THE TROUGH OF THE PRODUCT JAHN–TELLER SYSTEM {T ⊗ T} ⊗ d

Model and conventions

A triplet shell T is a set of three orbitals of equal energy at a site of octahedral or tetrahedral symmetry. The word refers to orbital degeneracy, not to spin. We take orbitals that transform like x, y and z, as p orbitals do. A real unit column vector a = (a_x, a_y, a_z) stands for the orbital a_x|x⟩ + a_y|y⟩ + a_z|z⟩. Since a and −a describe the same state, an orbital is an axis in space.

The d mode is a set of five vibrations of the surrounding atoms that transform like the five d orbitals. The coordinates q₁ and q₂ form the e pair, of types 2z² − x² − y² and x² − y². The coordinates q₃, q₄ and q₅ form the t₂ triple, of types yz, zx and xy. All five are dimensionless: the physical displacement is q√(ħ/(Mω)), where M is the effective mass and ω the angular frequency of the mode.

The symbol {T ⊗ T} ⊗ d denotes two triplet shells coupled to one common d mode. The results below hold under five premises.

1. The two shells are distinct, and each holds one carrier, an electron or a hole. This gives nine orbital product states.

2. Both shells couple linearly to the same five coordinates, and the model contains no other vibration.

3. The e and t₂ vibrations are harmonic with the same frequency. Each shell couples to both with a single real, nonzero constant, k₁ or k₂, as defined in Problem 1.

4. There is no spin–orbit coupling. The interaction between the carriers is the same constant in all nine states, with no exchange or multiplet splitting.

5. The nuclear coordinates are treated as parameters, as in the Born–Oppenheimer separation. Energies are those of potential surfaces, without zero-point motion, and are measured from the ninefold level of the undistorted site.

A trough is a continuous set of distortions on which the lowest potential surface takes its minimum value. Its depth is the Jahn–Teller energy E_JT, a positive number.

Problem 1. The distortion as a matrix

Collect the five coordinates in a symmetric 3 × 3 matrix Q with the elements

Q_xx = −q₁/√6 + q₂/√2,  Q_yy = −q₁/√6 − q₂/√2,  Q_zz = 2q₁/√6,
Q_yz = q₃/√2,  Q_zx = q₄/√2,  Q_xy = q₅/√2.   (1)

Define the coupling constant k of a shell by writing the energy matrix of its carrier, in the basis x, y, z, as

V = −√(3/2) k ħω Q.   (2)

Express the elastic energy (ħω/2)(q₁² + … + q₅²) through Q, find the levels for a pure q₁ distortion, and show that rotating the distortion pattern changes no energy.

Solution. The diagonal elements of Q add to zero. A symmetric traceless matrix has five independent elements, so (1) represents every such matrix. The squares of the diagonal elements add to q₁² + q₂². Each off-diagonal element occurs twice, so their squares add to q₃² + q₄² + q₅². With tr for the trace,

|Q|² ≡ tr Q² = q₁² + q₂² + q₃² + q₄² + q₅²,

and the elastic energy is (ħω/2)|Q|². The trace tr(AB) is thus the ordinary scalar product of two distortions A and B in the five-dimensional space.

For a pure q₁ distortion, V is diagonal. The z orbital lies at −kħωq₁, and the x and y orbitals lie at +kħωq₁/2. This fixes the sign convention: for positive k, a positive q₁ lowers the z orbital.

A rotation matrix R turns the pattern Q into RQRᵀ, where ᵀ marks the transpose. The new matrix is symmetric and traceless and has the same eigenvalues. Both the elastic energy and the levels of V are therefore unchanged. The crystal stays fixed in this operation; what turns is the pattern of displacements.

Problem 2. One carrier and its preferred distortion

A single carrier occupies the orbital a. Find the distortion of lowest energy. Then find the scalar product of the distortions preferred by two orbitals a and b that enclose an angle θ.

Solution. With I for the unit matrix, define the symmetric traceless matrix

D(a) = √(3/2) (aaᵀ − I/3).

Comparison with (1) gives its five coordinates:

q₁ = (3a_z² − 1)/2,  q₂ = (√3/2)(a_x² − a_y²),
q₃ = √3 a_y a_z,  q₄ = √3 a_z a_x,  q₅ = √3 a_x a_y.   (3)

To form the scalar product, use tr(aaᵀbbᵀ) = cos²θ, tr(aaᵀ) = 1 and tr I = 3:

tr[D(a)D(b)] = (3/2)(cos²θ − 1/3 − 1/3 + 1/3) = (3cos²θ − 1)/2 = P₂(cos θ).   (4)

Here P₂ is the second Legendre polynomial. Setting b = a shows that D(a) has unit length.

Because Q is traceless, tr[Q D(a)] = √(3/2) aᵀQa. The coupling energy of the carrier is then

aᵀVa = −kħω tr[Q D(a)].   (5)

The carrier pulls on the lattice with a constant force of strength |k|ħω along the direction of kD(a). Adding the elastic energy and completing the square gives

(ħω/2)|Q − kD(a)|² − k²ħω/2.

The preferred distortion is Q = kD(a). The energy gain is k²ħω/2, whatever the direction of a and the sign of k.

Problem 3. The coupling constant of a hole

One electron in a certain triplet shell has the coupling constant κ. What is the constant of a hole, that is, of the same shell holding five electrons?

Solution. Choose the three real eigenvectors of the one-electron matrix V as orbitals, with energies ε₁, ε₂ and ε₃. These add to zero because V is traceless. The full shell, with two electrons per orbital, has the coupling energy 2(ε₁ + ε₂ + ε₃) = 0 and exerts no force.

Removing an electron from orbital j leaves the energy −ε_j. The hole states thus have the same axes as the electron states and the opposite energies. The hole matrix is −V, which is (2) with

k = −κ.

From here on, k₁ and k₂ are the constants of the carriers, with this sign already included for a hole.

Problem 4. Two carriers on the same mode

Carrier 1 occupies the orbital a and carrier 2 the orbital b, at an angle θ to a. Find the energy after the lattice has relaxed. Show that minimising it over θ gives the minimum of the lowest potential surface.

Solution. At fixed Q the energy operator on the nine product states is the 9 × 9 matrix

H(Q) = (ħω/2)|Q|² I ⊗ I + V₁ ⊗ I + I ⊗ V₂.   (6)

V₁ and V₂ are given by (2) with k₁ and k₂. In each Kronecker product ⊗, the first factor acts on carrier 1 and the second on carrier 2. Call the lowest eigenvalue U(Q); this is the lowest potential surface.

V₁ and V₂ are real and symmetric, so each has three real orthogonal eigenvectors. The nine products of these are eigenvectors of H and form a complete basis. A ground state can therefore be chosen as a product a ⊗ b of real orbitals. By the variational principle, U(Q) is the minimum over a and b of the expectation value in such products.

By (5), this expectation value is

W(Q, a, b) = (ħω/2)|Q|² − ħω tr(QG),  with G = k₁D(a) + k₂D(b).

The two forces add as vectors in the five-dimensional space. Completing the square gives

W = (ħω/2)|Q − G|² − (ħω/2)|G|².   (7)

For given orbitals the lattice relaxes to Q = G. The length of G follows from (4), and the relaxed energy is

E(θ) = −(ħω/2)[k₁² + k₂² + 2k₁k₂P₂(cos θ)].   (8)

The first two terms are the gains of the separate carriers. The third is an interaction between them, carried by the lattice.

The joint minimum of W over Q, a and b does not depend on the order in which the variables are minimised. The minimum of U over Q therefore equals the minimum of E over θ.

To see which angles can belong to eigenstates, apply G to a:

Ga = √(3/2) [(2k₁ − k₂)a/3 + k₂ cos θ b].

For a to be an eigenvector, b must be parallel or perpendicular to it. At the angles in between, E(θ) is the energy of a trial state and lies above U(G).

Problem 5. Parallel or perpendicular orbitals

Minimise (8) for both signs of k₁k₂. Give the depth of the minimum and its distance from the undistorted configuration.

Solution. P₂(cos θ) rises linearly with cos²θ, from −1/2 for perpendicular orbitals to 1 for parallel ones.

For equal signs, k₁k₂ > 0, the energy is lowest where P₂ is largest. The orbitals are parallel, and

E_min = −(ħω/2)(k₁ + k₂)².   (9)

For opposite signs, k₁k₂ < 0, the energy is lowest where P₂ is smallest. The orbitals are perpendicular, the cross term is −k₁k₂ = |k₁k₂|, and

E_min = −(ħω/2)(k₁² + k₂² + |k₁k₂|).   (10)

Both minima lie below the sum of the separate relaxation energies. The extra gain is |k₁k₂|ħω for equal signs and half of that for opposite signs. The factor of one half comes from (4): no pair of orbitals has D(b) = −D(a), so forces with constants of opposite sign cannot line up. They come closest for perpendicular orbitals, where the cosine of the angle between the forces is 1/2.

At a minimum of U, both terms of (7) must take their lowest values. The minima are therefore the distortions Q₀ = k₁D(a) + k₂D(b) with a and b at the optimum angle, and there are no others. They all lie at the same distance ρ = |Q₀| from the origin, with

E_JT = −E_min = (ħω/2)ρ².   (11)

Problem 6. Principal values and electronic gaps

Find the eigenvalues of Q₀, called its principal values, and the energies needed to move either carrier to another orbital at fixed Q₀. Explain why a distortion with two equal principal values, an axial distortion, cannot be the minimum for opposite signs.

Solution. For equal signs write K = k₁ + k₂, so that Q₀ = KD(a). The principal values are K√(2/3) along a and −K/√6 twice in the perpendicular plane. The distortion is axial. By (2), carrier i has the level −k_iKħω along a and a doublet at +k_iKħω/2. Its gap is

Δ_i = (3/2) k_i K ħω,  i = 1, 2.   (12)

Both gaps are positive, because k_i and K have the same sign.

For opposite signs, complete a and b to an orthonormal frame with c = a × b. In this frame Q₀ is diagonal, with

λ_a = (2k₁ − k₂)/√6,  λ_b = (2k₂ − k₁)/√6,  λ_c = −(k₁ + k₂)/√6.

The differences are

λ_a − λ_c = √(3/2) k₁,  λ_b − λ_c = √(3/2) k₂,  λ_a − λ_b = √(3/2)(k₁ − k₂).   (13)

None of them vanishes, so the distortion has three unequal principal values. Inserting (13) in (2) gives four gaps:

Δ₁(a→c) = (3/2)k₁²ħω,  Δ₁(a→b) = (3/2)k₁(k₁ − k₂)ħω,
Δ₂(b→c) = (3/2)k₂²ħω,  Δ₂(b→a) = (3/2)k₂(k₂ − k₁)ħω.   (14)

All four are positive for k₁k₂ < 0. In both cases, then, the orbital ground state at the minimum is nondegenerate.

Now take opposite signs and an axial distortion, with its axis along z. V₁ and V₂ are multiples of the same matrix with opposite signs, so one of the carriers has the x, y doublet as its lower level. Let k be its constant. Adding the coordinates q₂ and q₅ leaves the z levels unchanged and shifts the two doublet levels by

±(√3/2)|k|ħω √(q₂² + q₅²).

This double cone is a conical intersection of the two lowest surfaces. The lower sheet falls linearly with the added displacement, while the elastic energy rises quadratically. The axial distortion is therefore unstable.

Problem 7. The dimension of the trough

Count the independent directions in which Q₀ can move without a change of energy. Describe the whole set of minima, and follow the electronic state around closed paths in it.

Solution. Problem 5 fixes the angle between a and b and leaves the orientation of the pair free. All minima are thus rotated copies of one Q₀.

Rotate Q₀ by a small angle δφ about one principal axis. To first order the diagonal elements stay fixed, and an off-diagonal element of size |λ_i − λ_j|δφ appears between the other two axes i and j. It occurs twice in the matrix, so the distance travelled in the five-dimensional space is

δs = √2 |λ_i − λ_j| δφ.

Rotations about different principal axes create different off-diagonal elements and hence move Q₀ in orthogonal directions.

For equal signs, a rotation about a leaves Q₀ unchanged. The rotations about the two axes perpendicular to a each give δs = √3|K|δφ. The trough is two-dimensional. Its points correspond to the axes ±a, so it is a sphere with opposite points identified, the real projective plane.

For opposite signs, (13) gives

about a:  δs = √3|k₂|δφ,
about b:  δs = √3|k₁|δφ,
about c:  δs = √3|k₁ − k₂|δφ.

All three are nonzero, and the trough is three-dimensional. Two angles fix the orbital a, and a third fixes b in the plane perpendicular to a. A half turn about any principal axis restores Q₀. The points of the trough thus correspond to the orientations of a brick with three unequal edges.

Finally, follow the real electronic state continuously around a closed path. For equal signs, a returns as a or −a, and the state a ⊗ a returns to itself. For opposite signs, a half turn about c reverses both a and b and leaves a ⊗ b unchanged. A half turn about a or about b reverses one orbital, so a ⊗ b changes sign. The product of electronic and nuclear wavefunctions must be single-valued in Q. On these last two loops the nuclear factor must therefore change sign as well.

Problem 8. The curvature of the surface

Confirm the dimensions by finding the five curvatures of U at a point of the trough.

Solution. Use coordinates of the form (1) in the principal frame of Q₀. Two of them change the diagonal elements. The other three are shears, each adding s/√2 to one pair of off-diagonal elements.

If the orbitals are held fixed, (7) shows that a displacement s along any of the five raises the energy by ħωs²/2. The diagonal coordinates do not mix the orbitals, so each has the curvature ħω.

A shear between the axes i and j connects these two orbitals through a matrix element of size (√3/2)|k|ħω|s|. A carrier that occupies one of them lowers its energy, in second-order perturbation theory, by (3/4)(kħωs)²/Δ, where Δ is the corresponding gap. Different shears lead to different excited product states, so there are no cross terms. The curvature along a shear is

d²U/ds² = ħω [1 − (3/2)ħω Σ k²/Δ],

where the sum runs over the carriers that the shear can excite.

For equal signs, each of the two shears that involve a excites both carriers. With (12), the bracket is 1 − k₁/K − k₂/K = 0. The third shear connects two empty orbitals and keeps the curvature ħω. In units of ħω the five curvatures are 0, 0, 1, 1, 1.

For opposite signs, use (14). The a–c shear excites carrier 1, and the bracket is 1 − 1 = 0. The b–c shear excites carrier 2, with the same result. The a–b shear excites both, and the bracket is

1 − k₁/(k₁ − k₂) − k₂/(k₂ − k₁) = 0.

The five curvatures are 0, 0, 0, 1, 1. The zeros number two for equal signs and three for opposite signs, in agreement with Problem 7. The directions across the trough keep the stiffness of the uncoupled mode.

Problem 9. Equal signs: a defect in a semiconductor

A model defect at a tetrahedral site of a semiconductor has two triplet levels with one electron in each, and obeys premises 1 to 5. Assume ħω = 40 meV, k₁ = 1.0 and k₂ = 1.5. Find the depth of the trough, the gaps, and the distortions for orbitals along [001] and [111].

Solution. The signs are equal, so the orbitals are parallel and the trough is two-dimensional. Equation (9) gives E_JT = 125 meV for the model. Of this, 65 meV is the sum of the separate gains, and 60 meV comes from sharing the mode. By (12), the gaps are 150 meV and 225 meV.

For a along [001], equation (3) gives q₁ = K = 2.50, with the other four coordinates zero. This is a pure e distortion. For a along [111], it gives q₁ = q₂ = 0 and q₃ = q₄ = q₅ = K/√3 = 1.44, a pure t₂ distortion. Both lie in the trough, so turning a from one direction to the other carries the model defect between them without a barrier.

Problem 10. Opposite signs: a bound exciton in an alkali halide

Model an exciton bound at an octahedral site of an alkali halide as an electron in a p-like shell (carrier 1) and a hole in an otherwise full T shell of halide p orbitals (carrier 2). Premises 1 to 5 apply. Assume ħω = 20 meV, M = 40 amu and k₁ = 2.0. Assume also that an electron in the halide shell has κ = 3.0, so that a given distortion shifts the electron levels of both shells in the same sense. These are model parameters, and the results belong to the model.

(a) Find the arrangement of the orbitals and the depth and dimension of the trough.
(b) Find the size of the distortion and three points of the trough.
(c) Find the electronic gaps, and the change in the vertical energy separation between the exciton and the unexcited centre.
(d) Repeat (a) with the sign of κ reversed.

Solution. (a) By Problem 3 the hole has k₂ = −κ = −3.0. The constants have opposite signs, so the electron and hole orbitals are perpendicular and the trough is three-dimensional. Equation (10) gives

E_JT = 190 meV.

On separate copies of the centre, the electron would gain 40 meV and the hole 90 meV. The common mode adds 60 meV to their binding. If the orbitals were held parallel, the two forces would oppose each other, and (8) would give a gain of 10 meV.

(b) By (11), ρ = 4.36. The unit of displacement is √(ħ/(Mω)) = 0.0723 Å, so the amplitude of the distortion is 0.315 Å throughout the trough. Applying (3) to Q₀ = k₁D(a) + k₂D(b) gives the following points; coordinates not listed are zero.

Electron along [001], hole along [100]:
q₁ = k₁ − k₂/2 = 3.50, q₂ = (√3/2)k₂ = −2.60.

Electron along [001], hole along [110]:
q₁ = k₁ − k₂/2 = 3.50, q₅ = (√3/2)k₂ = −2.60.

Electron along [111], hole along [1 −1 0]:
q₁ = −k₂/2 = 1.50, q₃ = q₄ = k₁/√3 = 1.15, q₅ = k₁/√3 − (√3/2)k₂ = 3.75.

Diagonalising the 9 × 9 matrix (6) gives the same lowest eigenvalue, -190 meV, at all three points. The first two differ by a turn of the hole orbital about the fixed electron orbital. This is the motion that supplies the third dimension of the trough.

(c) By (14), moving the electron to the empty axis c costs 120 meV, and moving it to the axis of the hole costs 300 meV. Moving the hole to c costs 270 meV, and moving it to the axis of the electron costs 450 meV. The next surface thus lies 120 meV above every point of the trough.

The unexcited centre has a full halide shell and an empty p shell, so by Problem 3 it exerts no force on the d mode. Give it the same elastic energy as the exciton. At Q₀ it is then raised by (ħω/2)ρ² = E_JT, while the exciton is lowered by E_JT. Their vertical separation, the energy difference at fixed nuclei, is smaller than at the undistorted site by 2E_JT = 380 meV.

(d) Reversing κ gives k₂ = 3.0, with the same sign as k₁. The electron and hole orbitals are now parallel and the distortion is axial. By (9), the model exciton then has a two-dimensional trough of depth 250 meV, in place of the three-dimensional trough of depth 190 meV.

How does the depth of the trough depend on the sign and strength of the hole's coupling? The figure shows the gain −E(θ) from (8) against k₂ for parallel and for perpendicular orbitals, together with the sum of the separate gains, at fixed k₁ = 2.0 and ħω = 20 meV. The depth E_JT follows the highest curve and changes branch at k₂ = 0, where all three meet: negative k₂ gives perpendicular orbitals and a three-dimensional trough, positive k₂ parallel orbitals and a two-dimensional one.

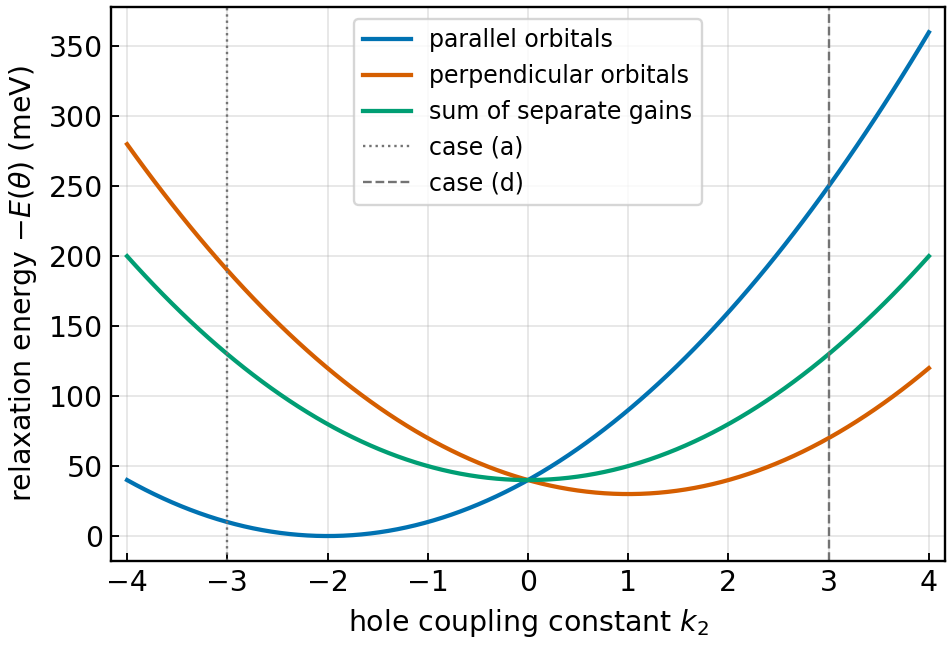

